## From a linear to a bent chain: levels, quasilinearity and band rules

**Conventions.** A symmetric chain bends at its central atom. Each half stays straight and tilts by the small angle $\theta$ from the axis $z$, so the angle at the centre is $\pi-2\theta$. The azimuth of the bending plane is $\phi$, and $\boldsymbol\theta=(\theta\cos\phi,\theta\sin\phi)$. Bond lengths are fixed. The kinetic energy is kept to second order in $\boldsymbol\theta$ and its velocity, and end-over-end rotation is left out. Electronic states are nondegenerate and carry no electronic angular momentum. The signed integer $l$ counts angular momentum about $z$ in units of $\hbar$, $K=|l|$, and $v_b$ is the number of radial nodes at $\theta>0$. Levels are written $E(v_b,K)$, with $E_0=E(0,0)$.

### Problem 1. The bending Hamiltonian

Atoms of mass $m_i$ sit at $z_i$ on the straight chain, with the central atom at $z=0$. Find the inertia of the bend and the radial equation.

**Solution.** The transverse displacement of atom $i$ is $\mathbf y_i=\mathbf y_0+|z_i|\boldsymbol\theta$. With the centre of mass at rest, $\sum_i m_i\mathbf y_i=0$, which gives

$$\mathbf y_0=-\frac{\sum_i m_i|z_i|}{M}\,\boldsymbol\theta,\qquad M=\sum_i m_i .$$

Inserting this into $\frac12\sum_i m_i\dot{\mathbf y}_i^2$ yields $T=\frac12 I\dot{\boldsymbol\theta}^2$ with

$$I=\sum_i m_iz_i^2-\frac{\left(\sum_i m_i|z_i|\right)^2}{M}.$$

The bend is therefore a particle of inertia $I$ in the plane of $\boldsymbol\theta$. For a potential $V(\theta)$ the wavefunction is $R(\theta)e^{il\phi}$, and

$$-\frac{\hbar^2}{2I}\left(R''+\frac{R'}{\theta}-\frac{l^2}{\theta^2}R\right)+VR=ER .$$

The angular momentum about $z$ is $I\theta^2\dot\phi$. At a fixed tilt $\theta_0$ its energy is $AK^2$ with

$$A=\frac{\hbar^2}{2I\theta_0^2}.$$

Thus $K$ is at once the vibrational $|l|$ of the linear chain and the axial rotational quantum number of the bent one.

### Problem 2. Which level becomes which?

Solve the harmonic linear case. Then show how its levels connect to those of a bent chain when a finite hump grows continuously at $\theta=0$ in a smooth confining potential.

**Solution.** Let $V=\frac12I\omega^2\theta^2$ and $q=\theta\sqrt{I\omega/\hbar}$. The regular solutions are

$$R=q^{|l|}e^{-q^2/2}L_n^{(|l|)}(q^2),\qquad E=\hbar\omega(2n+|l|+1).$$

The Laguerre polynomial has $n$ positive zeros, so $n=v_b$. With $E=\hbar\omega(v+1)$ this reads

$$\boxed{v=2v_b+|l|,\qquad K=|l|.}$$

Now let the hump grow. The quantum number $l$ is conserved because $V$ depends on $\theta$ alone. At fixed $l$ the solution regular at the origin is unique up to a factor, so two levels of equal $l$ cannot cross.

The number of nodes is also conserved:

- Two nodes cannot merge, because $R=R'=0$ at one point would force $R\equiv0$.
- No node enters at the origin, because $R\propto\theta^{|l|}$ there with a nonzero coefficient.
- No node enters from large $\theta$. Where $V>E$, the equation gives $(\theta R')'$ the sign of $R$, so a solution with a zero there grows beyond it and is not bound.

Hence $v_b$ and $K$ label the same level at every height of the hump.

### Problem 3. From one level formula to the other

Follow the energies explicitly for the solvable hump

$$\frac{V}{\hbar\omega}=\frac{q^2}{2}+\frac{g^2}{2q^2},\qquad g\ge0,$$

taking the solution that behaves as $q^{\sqrt{l^2+g^2}}$ at the origin. Then find the bent limit for a general narrow well.

**Solution.** The hump has the form of the centrifugal term, so $l^2$ is replaced by $l^2+g^2$ in the radial equation of Problem 2:

$$\frac{E}{\hbar\omega}=2v_b+1+\sqrt{K^2+g^2}.$$

At $g=0$ this is $v+1$. For $g>0$ the minimum lies at $q_0^2=g$ with $V_{\min}=g\hbar\omega$. The curvature there is $1+3g^2/q_0^4=4$ in units of $\hbar\omega$, so $\omega_b=2\omega$. The rotational constant is $A=\hbar\omega/(2q_0^2)=\hbar\omega/(2g)$. Expanding the root for $g\gg K$ gives

$$E-V_{\min}\to\hbar\omega_b\left(v_b+\tfrac12\right)+AK^2 .$$

How do the levels of the linear chain regroup into those of the bent one? The plot follows the exact energies above the potential minimum, in units of $\hbar\omega$, as the hump strength $g$ grows, for $v_b=0,1$ and $K=0,1,2$. The levels $(0,2)$ and $(1,0)$ coincide at $g=0$ and then part, while the three levels of each $v_b$ draw together into the axial rotational ladder of one bending state.

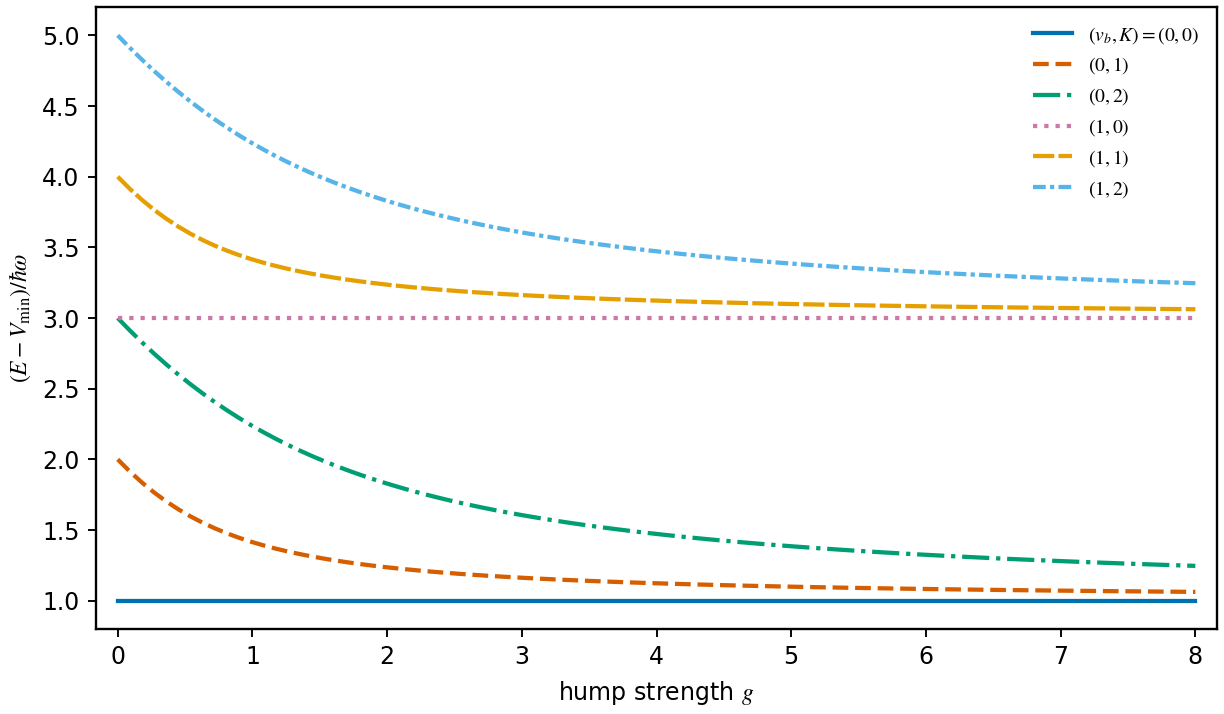

For a general well, set $R=u/\sqrt\theta$. Then $u$ obeys a one-dimensional equation with the added potential $\hbar^2(l^2-\frac14)/(2I\theta^2)$. If the well is narrow around $\theta_0$, the leading $K$-dependence is the value of this term at $\theta_0$:

$$E=E_b+\hbar\omega_b\left(v_b+\tfrac12\right)+AK^2 .$$

Here $E_b$ collects the well bottom and the $K$-independent shifts of order $A$.

### Problem 4. A number for quasilinearity

Define

$$\gamma_0=1-4\,\frac{E(0,1)-E_0}{E(1,0)-E_0}.$$

Find its two limits and its course in the model of Problem 3.

**Solution.** In the harmonic linear chain $E(0,1)$ has $v=1$ and $E(1,0)$ has $v=2$. The ratio is $\frac12$ and $\gamma_0=-1$. In the bent limit the ratio is $A/\hbar\omega_b$, which tends to zero, so $\gamma_0\to+1$.

For the solvable hump the numerator is $\hbar\omega(\sqrt{1+g^2}-g)$ and the denominator is $2\hbar\omega$. Therefore

$$\gamma_0=1-2\left(\sqrt{1+g^2}-g\right),\qquad
\frac{d\gamma_0}{dg}=2\left(1-\frac{g}{\sqrt{1+g^2}}\right)>0 .$$

It rises steadily from $-1$ to $+1$. Setting $\sqrt{1+g^2}=g+\frac12$ and squaring places its zero at $g=\frac34$.

### Problem 5. The Dixon dip

The hump of Problem 3 is infinitely high, and its $K=0$ intervals all equal $2\hbar\omega$. Take instead the finite hump

$$V=B\left(1-\frac{\theta^2}{\theta_0^2}\right)^2 .$$

Find the $K=0$ intervals semiclassically, then by diagonalisation for an assumed ratio $B/A=400$.

**Solution.** *Semiclassical interval.* The curvature at $\theta_0$ gives $\omega_b^2=8B/(I\theta_0^2)$, hence $\hbar\omega_b=4\sqrt{AB}$. Quantisation of the radial action, $\oint p\,d\theta=2\pi\hbar(v_b+\frac12)$, gives $dE/dv_b=2\pi\hbar/T$, where $T$ is the radial period. With $y=\theta/\theta_0$ and $w=\sqrt{E/B}$, energy conservation for $l=0$ gives

$$T=\frac{4J}{\omega_b},\qquad J=\int\frac{dy}{\sqrt{w^2-(1-y^2)^2}},$$

taken once across the allowed range of $y\ge0$.

Below the hump, $y^2=1+w\sin u$ turns $J$ into

$$J=\int_{-\pi/2}^{\pi/2}\frac{du}{2\sqrt{1+w\sin u}}=\frac{\mathcal K(m)}{\sqrt{1+w}},\qquad m=\frac{2w}{1+w}.$$

Above it, $y=\sqrt{1+w}\,\sin u$ gives

$$J=\int_0^{\pi/2}\frac{du}{\sqrt{w-1+(1+w)\sin^2u}}=\frac{\mathcal K(m')}{\sqrt{2w}},\qquad m'=\frac{1+w}{2w}.$$

Here $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2u)^{-1/2}du$. The interval is

$$\Delta E=\frac{\pi\hbar\omega_b}{2J}.$$

It starts at $\hbar\omega_b$ for $w\to0$. At $w=1$ both parameters reach 1, $\mathcal K$ diverges and $\Delta E$ falls to zero. At every other energy it is positive, so its minimum lies at the top of the hump.

For $l\ne0$ the effective potential is a strictly convex function of $\theta^2$. It has a single, stable equilibrium, so $T$ stays finite and the classical zero disappears.

*Quantum levels.* Put $\beta=\sqrt{B/A}$ and rescale to $q=\sqrt\beta\,\theta/\theta_0$. Then

$$\frac{H}{\sqrt{AB}}=P+\frac{(\beta-Q)^2}{\beta},\qquad P=-\nabla_q^2,\quad Q=q^2 .$$

In the normalised oscillator functions of Problem 2, the Laguerre recurrence gives

$$Q_{nn}=P_{nn}=2n+|l|+1,$$

$$Q_{n+1,n}=-P_{n+1,n}=-\sqrt{(n+1)(n+|l|+1)} .$$

Diagonalisation with 40 functions gives these $K=0$ intervals:

| $v_b\to v_b+1$ | $\Delta E/\hbar\omega_b$ |
|---|---|
| 0 → 1 | 0.959 |
| 1 → 2 | 0.913 |
| 2 → 3 | 0.859 |
| 3 → 4 | 0.787 |
| 4 → 5 | 0.684 |
| 5 → 6 | 0.611 |
| 6 → 7 | 0.701 |
| 7 → 8 | 0.824 |

The level $v_b=5$ lies below the top of the hump and $v_b=6$ above it. The interval between them is the smallest in the table. It is not zero, because levels of equal $l$ cannot coincide. The same model has $\gamma_0=0.943$.

### Problem 6. Which bands carry intensity?

Light takes the chain from a level with $l''$ to one with signed axial quantum number $k'$, where $K'=|k'|$. Derive the rule for each polarisation. Then restrict it to bending bands within one electronic state of the symmetric chain.

**Solution.** Resolve the transition moment along the chain axis ($\mu_a$), perpendicular to it in the bending plane ($\mu_b$), and normal to that plane ($\mu_c$). These components depend on $\theta$ alone. In transverse axes that do not follow the bending plane,

$$\mu_z=\mu_a,\qquad \mu_x\pm i\mu_y=(\mu_b\pm i\mu_c)e^{\pm i\phi}.$$

The angular factors of the matrix elements are

$$\int_0^{2\pi}e^{i(l''-k')\phi}d\phi,\qquad \int_0^{2\pi}e^{i(l''\pm1-k')\phi}d\phi ,$$

and they vanish unless

$$\boxed{k'-l''=0\ (\text{parallel}),\qquad k'-l''=\pm1\ (\text{perpendicular}).}$$

The shapes of the two potentials enter through the radial integral alone, so the rule holds for a linear lower state and a bent upper one. From $l''=0$, parallel bands reach $K'=0$ and perpendicular bands reach $K'=1$. From $|l''|=1$, perpendicular bands reach $K'=0$ and $K'=2$.

Within one electronic state, the reflection $z\to-z$ leaves the symmetric bent chain unchanged and reverses $\mu_a$, so $\mu_a=0$. Reflection in the bending plane likewise gives $\mu_c=0$. Bending bands are then perpendicular, with $k'-l''=\pm1$.

### Problem 7. Models of C₃ and C₃O₂

Model the central bend of C₃ and of OCCCO with one common potential of the form in Problem 5. The assumed parameters are a hump $B/hc=30$ cm$^{-1}$, a tilt $\theta_0=0.2$ rad, a C–C length of 1.3 Å and a C–O length of 1.2 Å. The masses are 12 amu for C and 16 amu for O. Find the levels, $\gamma_0$, the place of the dip and the bending bands that fix $\gamma_0$.

**Solution.** Write $r$ for the C–C length and $d$ for the C–O length. Problem 1 gives

$$I(\mathrm{C_3})=2m_Cr^2-\frac{(2m_Cr)^2}{3m_C}=\tfrac23m_Cr^2,$$

$$I(\mathrm{C_3O_2})=2m_Cr^2+2m_O(r+d)^2-\frac{[2m_Cr+2m_O(r+d)]^2}{3m_C+2m_O}.$$

The inertias are 13.5 and 58.7 amu Å$^2$. They give $A/hc=31.2$ cm$^{-1}$ for the C₃ model and 7.18 cm$^{-1}$ for the C₃O₂ model. The ratios $B/A$ are 0.962 and 4.18.

The matrices of Problem 5, for $|l|=0,1,2$, give the following levels above $E_0$, in cm$^{-1}$:

| $v$ | $(v_b,K)$ | C₃ model | C₃O₂ model |
|---|---|---|---|
| 1 | (0,1) | 63.7 | 16.8 |
| 2 | (0,2) | 147.7 | 42.6 |
| 2 | (1,0) | 178.0 | 59.3 |
| 3 | (1,1) | 289.3 | 95.6 |
| 4 | (2,0) | 426.2 | 143.9 |

The two $v=2$ levels, which coincide in the harmonic linear chain, are split here with $K=2$ below $K=0$.

*Quasilinearity.* The definition gives $\gamma_0=-0.432$ for the C₃ model and $\gamma_0=-0.134$ for the C₃O₂ model. The potential is common to both, so the difference comes from inertia. The larger $I$ lowers $A$, raises $B/A$ and moves the C₃O₂ model towards the bent limit.

*The dip.* The ground level lies 24.9 cm$^{-1}$ above the top of the hump in the C₃ model and 6.5 cm$^{-1}$ below it in the C₃O₂ model. In both, $v_b=1$ is above the hump, and the second $K=0$ interval exceeds the first. These ladders therefore show the rising side of the dip, without the falling side seen in Problem 5.

*Bands.* The direct bending transition $(0,0)\to(1,0)$ has $k'-l''=0$ and is forbidden by Problem 6. Two allowed perpendicular bands replace it:

$$(0,0)\to(0,1)\ \text{at}\ \tilde\nu_1,\qquad (0,1)\to(1,0)\ \text{at}\ \tilde\nu_2 .$$

Their sum is $[E(1,0)-E_0]/hc$, so

$$\gamma_0=1-\frac{4\tilde\nu_1}{\tilde\nu_1+\tilde\nu_2}=\frac{\tilde\nu_2-3\tilde\nu_1}{\tilde\nu_1+\tilde\nu_2}.$$

The C₃ model has $\tilde\nu_1=63.7$ and $\tilde\nu_2=114.3$ cm$^{-1}$. The C₃O₂ model has $\tilde\nu_1=16.8$ and $\tilde\nu_2=42.5$ cm$^{-1}$. Equal wavenumbers would give $\gamma_0=-1$, and the excess of $\tilde\nu_2$ over $\tilde\nu_1$ places each model on the path from linear to bent.